# Flare from a rough mirror: where the scatter integral stops

## The problem and its premises

A mirror in a catadioptric lens working at $\lambda$ = 193 nm scatters part of the light of each image point into a halo. The flare curve $F(R)$ is defined here as the power from an on-axis image point that **arrives on the wafer** farther than $R$ from that point, divided by the power that a smooth mirror would deliver to the point. We want $F(R)$ in closed form, and we want to know whether the mirror meets a budget of 0.12 % at $R$ = 100 µm.

**Surface.** The mirror is aluminium-coated fused silica. We model it as a single reflecting surface with a height error $h(x,y)$ and a uniform reflectance, which cancels in the ratio that defines $F$. The roughness is statistically uniform and isotropic. The spatial frequency $f$ is counted in cycles per unit length, and the two-dimensional power spectral density (PSD) is normalised so that its integral over the frequency plane is the mean-square height:

$$\sigma^2=\int_0^\infty \mathrm{PSD}(f)\,2\pi f\,df. \tag{1}$$

The spectrum has the K-correlation form

$$\mathrm{PSD}(f)=\frac{A}{(1+B^2f^2)^{(C+1)/2}},\qquad C>1. \tag{2}$$

Here $A$ is the height of the low-frequency plateau and $1/B$ is the knee frequency. Far above the knee the spectrum falls as $f^{-(C+1)}$.

**Scatter.** The mirror is used at normal incidence in a gas of refractive index 1. We use scalar waves and small angles, and we keep the scattered power to first order in the mean-square height (weak scatter). Scatter from different frequencies and different field points adds in power. The specular image is treated as a point.

**Layout.** The light of each field point is collimated at the mirror and uniformly fills a circle of radius $a$. An aperture stop of the same radius stands a distance $L$ farther along the unfolded path, and the specular beam of each field point is centred on it. The exit pupil is the image of this stop. Farther on, a circular field stop at an intermediate image limits the exposed area of the wafer to a radius $r_F$ about the axis. Both stops absorb what they intercept, and nothing else obstructs the light.

All values in the following table are assumed. The results therefore belong to this model mirror and model lens, and are not properties of aluminium or fused silica.

| Assumed parameter | Symbol | Value |
|---|---|---|
| PSD plateau | $A$ | 3 nm² mm² |
| Inverse knee frequency | $B$ | 10 mm |
| Slope parameter | $C$ | 1.2 |
| Beam and stop radius | $a$ | 100 mm |
| Numerical aperture at the wafer | $\mathrm{NA}$ | 1.25 |
| Distance from mirror to aperture stop | $L$ | 500 mm |
| Field radius on the wafer | $r_F$ | 12 mm |

## How much light a frequency scatters, and where it aims

Take one ripple, $h=h_0\cos(2\pi fx)$. Reflection doubles the path error, so the wave acquires a phase ripple of amplitude $\varphi_0=4\pi h_0/\lambda$. To first order in $\varphi_0$,

$$e^{i\varphi_0\cos(2\pi fx)}\approx 1+\frac{i\varphi_0}{2}\left(e^{2\pi ifx}+e^{-2\pi ifx}\right).$$

Each of the two side waves carries the power fraction $\varphi_0^2/4$. Together they carry $\varphi_0^2/2$, which is $16\pi^2/\lambda^2$ times the mean-square height $h_0^2/2$ of the ripple. By Eq. (1), a ring of frequencies of width $df$ therefore scatters the fraction

$$dP=\frac{16\pi^2}{\lambda^2}\,\mathrm{PSD}(f)\,2\pi f\,df. \tag{3}$$

The side waves leave at an angle $\theta$ given by the grating equation $\sin\theta=\lambda f$, or $\theta=\lambda f$ for small angles. For a lens that obeys the sine condition, the Lagrange invariant $a\theta=\mathrm{NA}\,r$ turns this angle into a displacement $r$ on the wafer:

$$r=\lambda zf,\qquad z=\frac{a}{\mathrm{NA}}. \tag{4}$$

The length $z$ is the effective focal length of the optics behind the mirror, here 80 mm. The knee of the spectrum maps to the radius $r_0=\lambda z/B$, here 1.54 µm.

## A wrong attempt

**The following attempt is wrong, and so are its answer and its verdict on the mirror.**

**Line 1.** By Eq. (4), the radius $R$ corresponds to the frequency $f_R=R/(\lambda z)$. For $R$ = 100 µm this is 6.48 cycles per mm.

**Line 2.** Every higher frequency lands on the wafer farther out, so the flare is the sum of Eq. (3) over all of them:

$$F(R)\overset{\text{wrong}}{=}\frac{16\pi^2}{\lambda^2}\int_{f_R}^{\infty}\frac{2\pi Af\,df}{(1+B^2f^2)^{(C+1)/2}}.$$

**Line 3.** Call the right-hand side $G(R)$. Substitute $w=1+B^2f^2$, so that $2\pi f\,df=\pi\,dw/B^2$. The antiderivative of $w^{-(C+1)/2}$ is $-2w^{(1-C)/2}/(C-1)$, which vanishes at infinity for $C>1$. Hence

$$G(R)=\frac{16\pi^2}{\lambda^2}\,\frac{2\pi A}{B^2(C-1)}\left[1+\left(\frac{BR}{\lambda z}\right)^2\right]^{(1-C)/2}. \tag{5}$$

The same substitution in Eq. (1) gives $\sigma^2=2\pi A/[B^2(C-1)]$, so that

$$G(R)=S_0\left(1+\frac{R^2}{r_0^2}\right)^{(1-C)/2},\qquad S_0=\frac{16\pi^2\sigma^2}{\lambda^2}. \tag{6}$$

**Line 4.** The model has $\sigma$ = 0.971 nm and $S_0$ = 0.400 %. The flare at $R$ = 100 µm comes out as **0.173 % (wrong)**. This exceeds the budget, so the mirror is rejected, with a demand to lower $\sigma$ to 0.807 nm at fixed $B$ and $C$.

## The symptom: flare under a dark mask

Equation (6) is dimensionless, decreases with $R$, and at $R=0$ returns the integral of Eq. (3) over the whole spectrum. These three checks involve neither stop, so they cannot reveal a mistake about which light gets through. A check that can is an opaque pad.

Illuminate the field uniformly out to $r_F$, and put at its centre an opaque disc whose image has radius $R$. A bright point at distance $r$ sends light to the centre through the frequency $r/(\lambda z)$. The strength of this scatter and its sideways shift on the aperture stop are the same as for light going from the centre out to the distance $r$. Summing over the bright ring $R<r<r_F$ is therefore the same integral as summing the halo of one point over that ring. Thus $F(R)$ is also the scattered irradiance at the centre of the pad, relative to the open-field irradiance with a smooth mirror.

Now let the pad grow until $R=r_F$. The whole field is dark, no light enters the lens, and the flare must be zero. The attempt instead predicts $G(r_F)$ = 0.0666 %. **It exposes the wafer through a completely opaque mask.** This impossible dose is 38 % of the answer in line 4.

A second symptom appears when the slope is varied. For $C>1$ the spectrum (2) does not exceed $A/(1+B^2f^2)$, and light that passes the field stop has $f<r_F/(\lambda z)$. Integrating Eq. (3) with this larger spectrum over that whole band gives a ceiling valid for every $R$ and every $C>1$:

$$F(R)\le\frac{16\pi^2}{\lambda^2}\,\frac{\pi A}{B^2}\,\ln\left(1+\frac{r_F^2}{r_0^2}\right). \tag{7}$$

In the model the ceiling is 0.716 %. Equation (5) contains the factor $1/(C-1)$ and grows without limit as $C\to1$ at fixed $A$ and $B$. With an assumed $C$ = 1.01 it gives 7.66 % at $R$ = 100 µm, which is 10.7 times the ceiling.

## The faulty line

The fault is in **line 2**, in the words "every higher frequency lands on the wafer" and in the upper limit of infinity that follows from them. Line 3 evaluates its integral correctly: $G(R)$ is the weak-scatter sum with no outer cut-off. Equation (4), however, says where a scattered wave is aimed, and does not say that it arrives. Three conditions stand in its way.

1. **The wave must propagate.** The grating equation has no real angle for $f>1/\lambda$. These side waves are evanescent and carry no power down the lens. In Eq. (4) they correspond to the formal radii $r>z$.
2. **The wave must enter the exit pupil.** Over the distance $L$ the scattered beam moves sideways by $s=L\theta=Lr/z$. It clears the aperture stop's opening completely when $s\ge2a$, that is, for $r\ge r_P$ with $r_P=2az/L$. At smaller shifts it is partly clipped.
3. **The wave must pass the field stop.** Light aimed at $r>r_F$ is absorbed at the intermediate image and misses the wafer.

| Limit | Radius in Eq. (4), mm | Frequency, cycles per µm |
|---|---|---|
| Field stop | 12 | 0.777 |
| End of pupil overlap | 32 | 2.07 |
| End of propagation | 80 | 5.18 |

The integral must end at the smallest of these radii. We take a layout in which a stop sets that limit, and define

$$r_c=\min(r_F,r_P)<z.$$

In the model the field stop comes first, so $r_c=r_F$. The largest scatter angle that contributes is $r_c/z$ = 0.150 rad.

## The mended derivation

### Step 1: write the scatter per unit radius

Since $G(r)$ is the integral of Eq. (3) from $r/(\lambda z)$ upward, the fraction aimed between $r$ and $r+dr$ is $g(r)\,dr$ with $g=-dG/dr$:

$$g(r)=S_0(C-1)\,\frac{r}{r_0^2}\left(1+\frac{r^2}{r_0^2}\right)^{-(C+1)/2}. \tag{8}$$

### Step 2: weight it by the share that enters the pupil

The scattered beam and the stop are two circles of radius $a$ whose centres lie a distance $s$ apart. Their common area consists of two equal circular segments and equals $4\int_{s/2}^{a}\sqrt{a^2-y^2}\,dy$. Divide by the beam area $\pi a^2$ and put $\xi=s/(2a)=r/r_P$. The transmitted share is

$$T(\xi)=\frac{4}{\pi}\int_\xi^1\sqrt{1-t^2}\,dt=\frac{2}{\pi}\left(\arccos\xi-\xi\sqrt{1-\xi^2}\right). \tag{9}$$

It falls from $T(0)=1$ to $T(1)=0$ and is zero beyond. For light aimed at the edge of the model's field, $T$ = 0.534.

### Step 3: integrate over the light that arrives

The replacement for line 2 is

$$F(R)=\int_R^{r_c}T(r/r_P)\,g(r)\,dr\qquad(R\le r_c), \tag{10}$$

with $F=0$ for $R>r_c$. Writing $T=1-(1-T)$ splits this into a closed curve and a clipping loss, $F=F_0-D$. The closed curve is $F_0(R)=G(R)-G(r_c)$, or in full

$$\boxed{F_0(R)=\frac{16\pi^2}{\lambda^2}\,\frac{2\pi A}{B^2(C-1)}\left\{\left[1+\left(\frac{BR}{\lambda z}\right)^2\right]^{\frac{1-C}{2}}-\left[1+\left(\frac{Br_c}{\lambda z}\right)^2\right]^{\frac{1-C}{2}}\right\}} \tag{11}$$

and the clipping loss is

$$D(R)=\int_R^{r_c}\left[1-T(r/r_P)\right]g(r)\,dr\ \ge 0. \tag{12}$$

If the mirror lies at the aperture stop, then $L\to0$, $r_P\to\infty$ and $T\to1$ across the field. In that case $D$ vanishes and Eq. (11) is the flare curve itself. For a mirror away from the stop, Eq. (11) is an upper bound.

### Step 4: bound the clipping loss in closed form

Equation (9) gives $1-T(\xi)=(4/\pi)\int_0^\xi\sqrt{1-t^2}\,dt$, which is at most $4\xi/\pi$. Dropping the 1 inside the bracket of Eq. (8) gives $g(r)\le S_0(C-1)\,r_0^{C-1}r^{-C}$. With both inequalities, the integrand of Eq. (12) is bounded by a power of $r$, and its integral is

$$D_{\max}(R)=\frac{4}{\pi}\,S_0(C-1)\,\frac{r_0}{r_P}\;\frac{(r_c/r_0)^{2-C}-(R/r_0)^{2-C}}{2-C}. \tag{13}$$

At $C=2$ the last fraction is replaced by its limit, $\ln(r_c/R)$. The flare is now enclosed between two closed expressions:

$$F_0(R)-D_{\max}(R)\le F(R)\le F_0(R). \tag{14}$$

### Step 5: repeat the checks that failed

At $R=r_c$ both $F_0$ and $D_{\max}$ vanish, so Eq. (14) forces $F=0$. The dark mask gives a dark wafer.

As $C\to1$, the difference in braces in Eq. (11) goes to zero in proportion to $C-1$ and cancels the divergent factor:

$$\lim_{C\to1}F_0(R)=\frac{16\pi^2}{\lambda^2}\,\frac{\pi A}{B^2}\,\ln\frac{r_0^2+r_c^2}{r_0^2+R^2}.$$

This limit is finite and respects the ceiling (7). The divergence of the wrong attempt came from frequencies that send no light to the wafer.

## The size of the error

### Along the flare curve

The table compares the wrong curve $G$ with the two bounds of Eq. (14) and with $F$, obtained by numerical integration of Eq. (10).

| $R$, µm | Wrong $G$, % | Upper bound, % | Mended $F$, % | Lower bound, % | $G/F$ |
|---|---|---|---|---|---|
| 2 | 0.362 | 0.295 | 0.288 | 0.288 | 1.26 |
| 10 | 0.274 | 0.208 | 0.200 | 0.200 | 1.37 |
| 100 | 0.173 | 0.107 | 0.0992 | 0.0991 | 1.75 |
| 1000 | 0.109 | 0.0429 | 0.0361 | 0.0360 | 3.04 |
| 5000 | 0.0793 | 0.0127 | 0.00879 | 0.00874 | 9.03 |

In every row the closed lower bound differs from $F$ by less than one part in a hundred. At the budget radius the mended flare is **0.0992 %**, against the wrong 0.173 %. The attempt overstates it by 75 % of the true value.

The absolute error is

$$G(R)-F(R)=G(r_c)+D(R). \tag{15}$$

Its first term is an offset independent of $R$. Because $F$ falls to zero at $r_c$ while this offset stays, the ratio $G/F$ grows without limit as $R$ approaches the edge of the field.

Where along the flare curve does the error matter? The plot follows $G$, $F_0$ and $F$ for the model mirror, with $C$ = 1.2 and $r_c$ = 12 mm: the wrong curve lies above the upper bound by the same 0.0666 percentage points at every radius, and keeps this value at the edge of the field, where $F_0$ and $F$ reach zero. At $R$ = 100 µm the budget line passes below $G$ but above both $F_0$ and $F$, so the offset alone is enough to reverse the verdict.

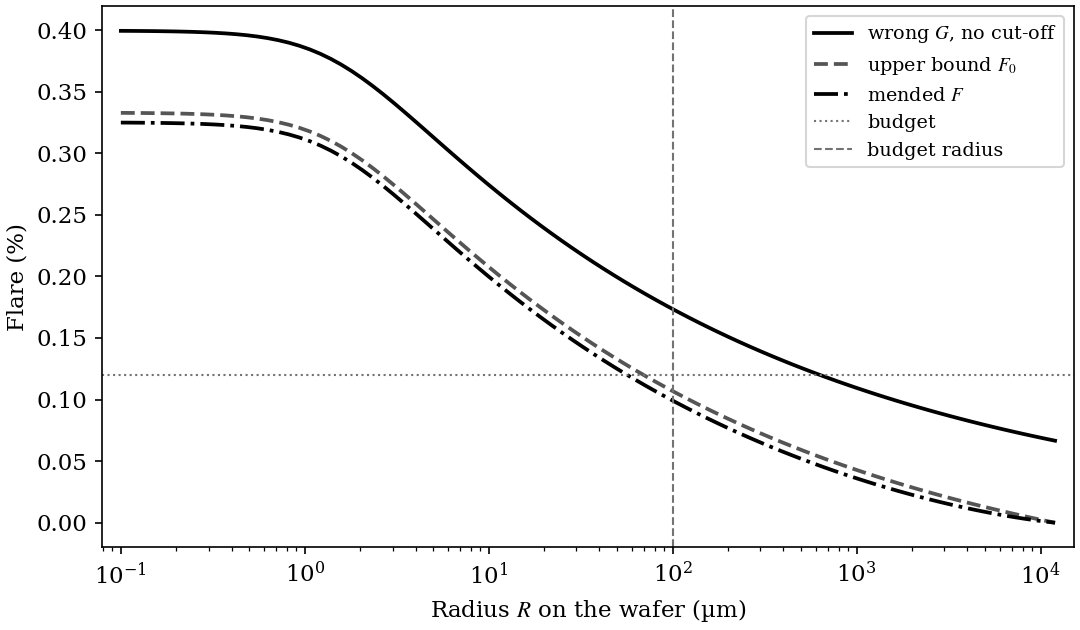

At $R$ = 100 µm the error divides into three pieces of the faulty integral:

| Piece wrongly counted | Expression | Percentage points of flare | Share of the error, % |
|---|---|---|---|
| Evanescent frequencies | $G(z)$ | 0.0456 | 61 |
| Propagating, aimed outside the field | $G(r_F)-G(z)$ | 0.0210 | 28 |
| Aimed inside the field, clipped at the pupil | $D(R)$ | 0.00772 | 10 |

Ending the integral at $f=1/\lambda$ removes the first piece and leaves the other two. That partial repair gives 0.128 %, which would still reject the mirror.

### Dependence on the slope

Define $q=G(r_c)/G(R)$, so that $F_0=(1-q)\,G$. Since $F\le F_0$, the relative error obeys

$$\frac{G-F}{F}\ge\frac{q}{1-q},\qquad q=\left(\frac{r_0^2+R^2}{r_0^2+r_c^2}\right)^{(C-1)/2}. \tag{16}$$

The amplitude $A$ cancels from both sides, so a smoother mirror of the same spectral shape suffers the same relative error. The quantity $q$ is smallest at $R=0$. In the model this puts a floor of 20 % under the relative error at every radius inside the field.

For $R\gg r_0$, $q$ tends to $(R/r_c)^{C-1}$. A cut-off far beyond $R$ therefore does not make $q$ small when $C$ is close to 1. The next table keeps $R$ = 100 µm, for which $r_c/R$ = 120, and takes several assumed slopes.

| $C$ | Lower limit $q/(1-q)$, % | Full relative error $(G-F)/F$, % |
|---|---|---|
| 1.05 | 370 | 417 |
| 1.2 | 62.3 | 74.9 |
| 1.5 | 10.0 | 15.0 |
| 2 | 0.840 | 2.81 |

The error shrinks from row to row as the spectrum steepens, and its composition changes. At $C$ = 1.2 the offset $G(r_c)$ is the larger term of Eq. (15). At $C$ = 2 the clipping loss is the larger one, at 2.28 times the offset.

### The verdict on the mirror

The model mirror **meets** the budget of 0.12 %, and the upper bound (11) is enough to prove it. At fixed $B$ and $C$ the flare is proportional to $\sigma^2$, so the budget allows $\sigma$ up to 1.07 nm. The wrong attempt demanded 0.807 nm, a polishing requirement too tight by a factor of 1.32.

Integrating Eq. (3) between the two limits also gives a specification that does not depend on the form of the spectrum:

$$F(R)\le F_0(R)=\frac{16\pi^2\sigma_b^2}{\lambda^2},\qquad \sigma_b^2=\int_{R/(\lambda z)}^{r_c/(\lambda z)}\mathrm{PSD}(f)\,2\pi f\,df.$$

Under the premises used here (weak scalar scatter at small angles, normal incidence, isotropic roughness, a uniformly filled pupil and absorbing circular stops), the budget is met if the band-limited roughness $\sigma_b$ is at most 0.532 nm for spatial periods between 1.29 µm and 154 µm. The model mirror has $\sigma_b$ = 0.502 nm in that band.